Limiting oxygen concentration from the lower flammability limit: isopropanol vapour under nitrogen

I want the oxygen fraction below which no mixture of isopropanol vapour, air and nitrogen in a wafer dryer can carry a flame. I derive it from the lower flammability limit, the combustion stoichiometry and a stated shape of the flammable region.

Variables and conventions

I describe the gas by mole fractions at one fixed temperature and pressure:
x = fuel vapour,
y = oxygen,
s = nitrogen added beyond what the air brings with it.

Air is treated as oxygen with mole fraction a and nitrogen with mole fraction 1 − a. The air share of the mixture is 1 − x − s, and all the oxygen comes from that air, so

y = a(1 − x − s).   (1)

With s = 0 this is the air line, y = a(1 − x). Mixtures with s > 0 lie below it in the (x, y) plane.

"Flammable" means that a flame started by an ignition source propagates through the mixture. I count the boundary of the flammable region as flammable. The limiting oxygen concentration, LOC, is the smallest y found anywhere in that region. It refers to oxygen in the complete mixture, vapour included.

Premises

P1. The lower limit is a constant fuel fraction L as nitrogen replaces air, from s = 0 up to the nose of the region.

P2. The nose N, where the lower and upper limits meet, lies on the stoichiometric line y = νx. Here ν is the number of moles of O₂ consumed per mole of fuel in complete combustion.

P3. The upper limit runs straight in the (x, y) plane from N to the upper limit in air, x = U, with L < U < 1.

P4. The oxygen fraction at the upper limit in air is no smaller than that at the nose: νL ≤ a(1 − U).

I need P4 because the nose is defined by where two limits meet, whereas LOC is defined by the least oxygen. Step 3 shows that P4 makes the two coincide.

Step 1. The stoichiometric coefficient

For a fuel with c carbon, h hydrogen and o oxygen atoms, burning completely to CO₂ and H₂O,

C_c H_h O_o + ν O₂ → c CO₂ + (h/2) H₂O.

Carbon and hydrogen are already balanced. The oxygen atoms require

o + 2ν = 2c + h/2,

and therefore

ν = c + h/4 − o/2.   (2)

Isopropanol is C₃H₈O, so ν = 3 + 2 − 1/2 = 9/2. The oxygen atom in the molecule lowers the demand by half a mole of O₂ per mole of fuel.

Step 2. Locating the nose

By P1 the lower limit is the vertical line x = L. Putting x = L into (1) gives the oxygen fraction along it:

y = a(1 − L − s).

This falls linearly as I add nitrogen. By P2 the line ends where y = νx, and since x = L there,

x_N = L,   y_N = νL.   (3)

The added nitrogen at that point follows from a(1 − L − s_N) = νL:

s_N = 1 − L − νL/a.   (4)

I check that this is a possible mixture. Since U > L, P4 gives νL ≤ a(1 − U) < a(1 − L). Dividing by a shows that s_N > 0, so the nose lies below the air line, as it must.

Step 3. The least oxygen in the whole region

The flammable region is now a triangle with corners

A = (L, a(1 − L)), the lower limit in air,
B = (U, a(1 − U)), the upper limit in air,
N = (L, νL), the nose.

Every point of a triangle is a weighted mean of its corners. I call the weights α, β and γ for A, B and N; they are non-negative and α + β + γ = 1. The oxygen fraction of any flammable mixture is then

y = α a(1 − L) + β a(1 − U) + γ νL.

I subtract νL = (α + β + γ)νL:

y − νL = α[a(1 − L) − νL] + β[a(1 − U) − νL].   (5)

The first bracket is positive by the check in Step 2. The second is non-negative by P4. Hence y ≥ νL for every flammable mixture, and N itself, with α = β = 0, attains equality. So

LOC = νL.   (6)

If P4 is dropped and a(1 − U) < νL < a(1 − L), the same weighted mean has its smallest value at B. The triangle then gives LOC = a(1 − U), which is below νL. This is why I test P4 before I use (6).

Step 4. What the limit means for gas sampled before it picks up vapour

An oxygen reading may be taken on the blanket gas before it meets the isopropanol. Let z be the oxygen fraction of this vapour-free gas. Once vapour makes up a fraction x of the mixture,

y = z(1 − x).   (7)

At the nose this gives the vapour-free oxygen fraction

z* = νL/(1 − L).   (8)

I now show that no flammable mixture has a smaller z. The quantity y − z*(1 − x) is linear in x and y, so its value at any point of the triangle is the weighted mean of its corner values. It vanishes at N by (8). At A and B, which lie on the air line, it equals (a − z*)(1 − L) and (a − z*)(1 − U). Thus

y − z*(1 − x) = (a − z*)[α(1 − L) + β(1 − U)].

Step 2 gave νL < a(1 − L), which is the same as z* < a. The right side is therefore non-negative, and y/(1 − x) ≥ z* throughout the region. If z < z*, no amount of vapour makes the mixture flammable.

The two thresholds differ by

z* − νL = νL²/(1 − L) > 0.   (9)

Applying the LOC of (6) directly to the vapour-free reading is therefore the stricter rule, and the difference is the dilution of oxygen by the vapour.

Step 5. Air entering the dryer

Suppose the chamber gas has oxygen fraction y₀ < νL, and room air then mixes in until it makes up a fraction f of the gas. The oxygen balance is

y = (1 − f)y₀ + f a.

Since a > y₀, this rises with f. It reaches νL at

f* = (νL − y₀)/(a − y₀).   (10)

For f < f* the oxygen stays below LOC, so the uniform mixture is not flammable whatever its vapour fraction. Further evaporation from wet wafers does not spoil this conclusion: if new vapour makes up a fraction g of the gas, the oxygen fraction becomes (1 − g)y, which is no larger than y.

Numerical illustration: a nitrogen-blanketed isopropanol dryer

I take a model vapour with the stoichiometry of isopropanol, ν = 9/2. I assume a lower limit L = 2 %, an upper limit in air U = 12 % and an oxygen fraction in air a = 21 %, all in mole percent at the dryer's temperature and pressure. The results belong to this model and are not measured limits of isopropanol.

First I test P4. The oxygen fraction at the upper limit in air is a(1 − U) = 18.5 %, which exceeds νL = 9 %. The premise holds, and (6) gives

LOC = νL = 9 % O₂ in the complete mixture.

The flammable region, enclosed between the air line and the upper limit, touches the LOC level only at the nose N, its lower left corner. The oxygen fraction y is plotted against the fuel fraction x from the lower limit L = 2 % to the upper limit in air U = 12 %, with a = 21 % held fixed.

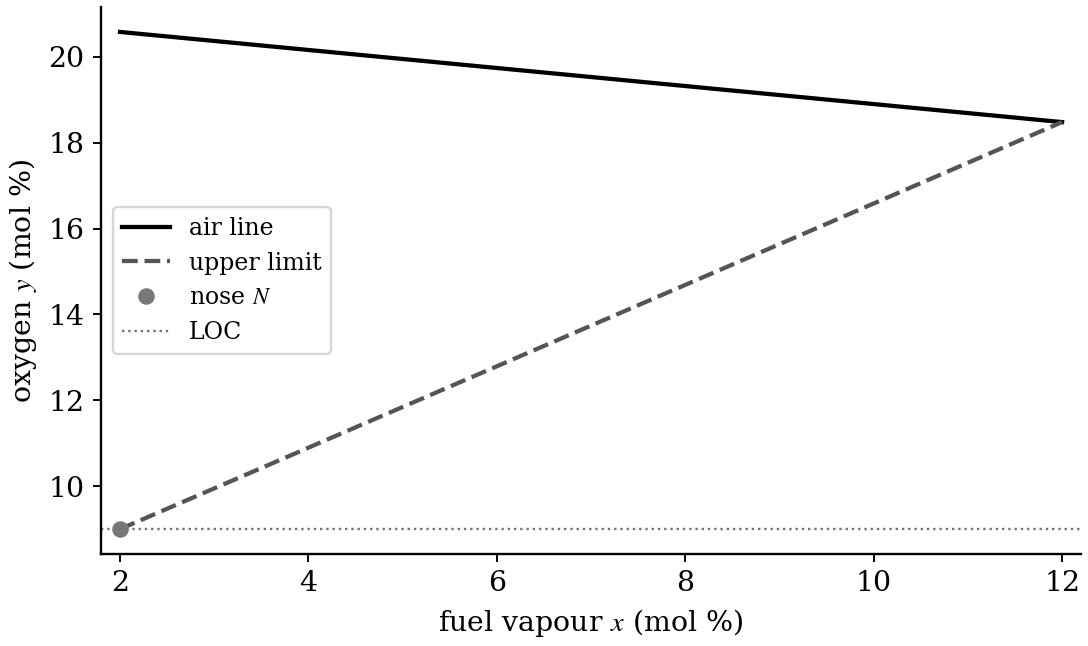

By (4), the nose contains 55.1 % added nitrogen. By (8), the corresponding threshold for the vapour-free blanket gas is z* = 9.18 % O₂.

Now let the dryer run with y₀ = 3 % O₂ in its vapour-laden gas. Equation (10) gives f* = 33.3 %. In this model, a uniformly mixed chamber stays below LOC as long as room air makes up less than 33.3 % of its gas.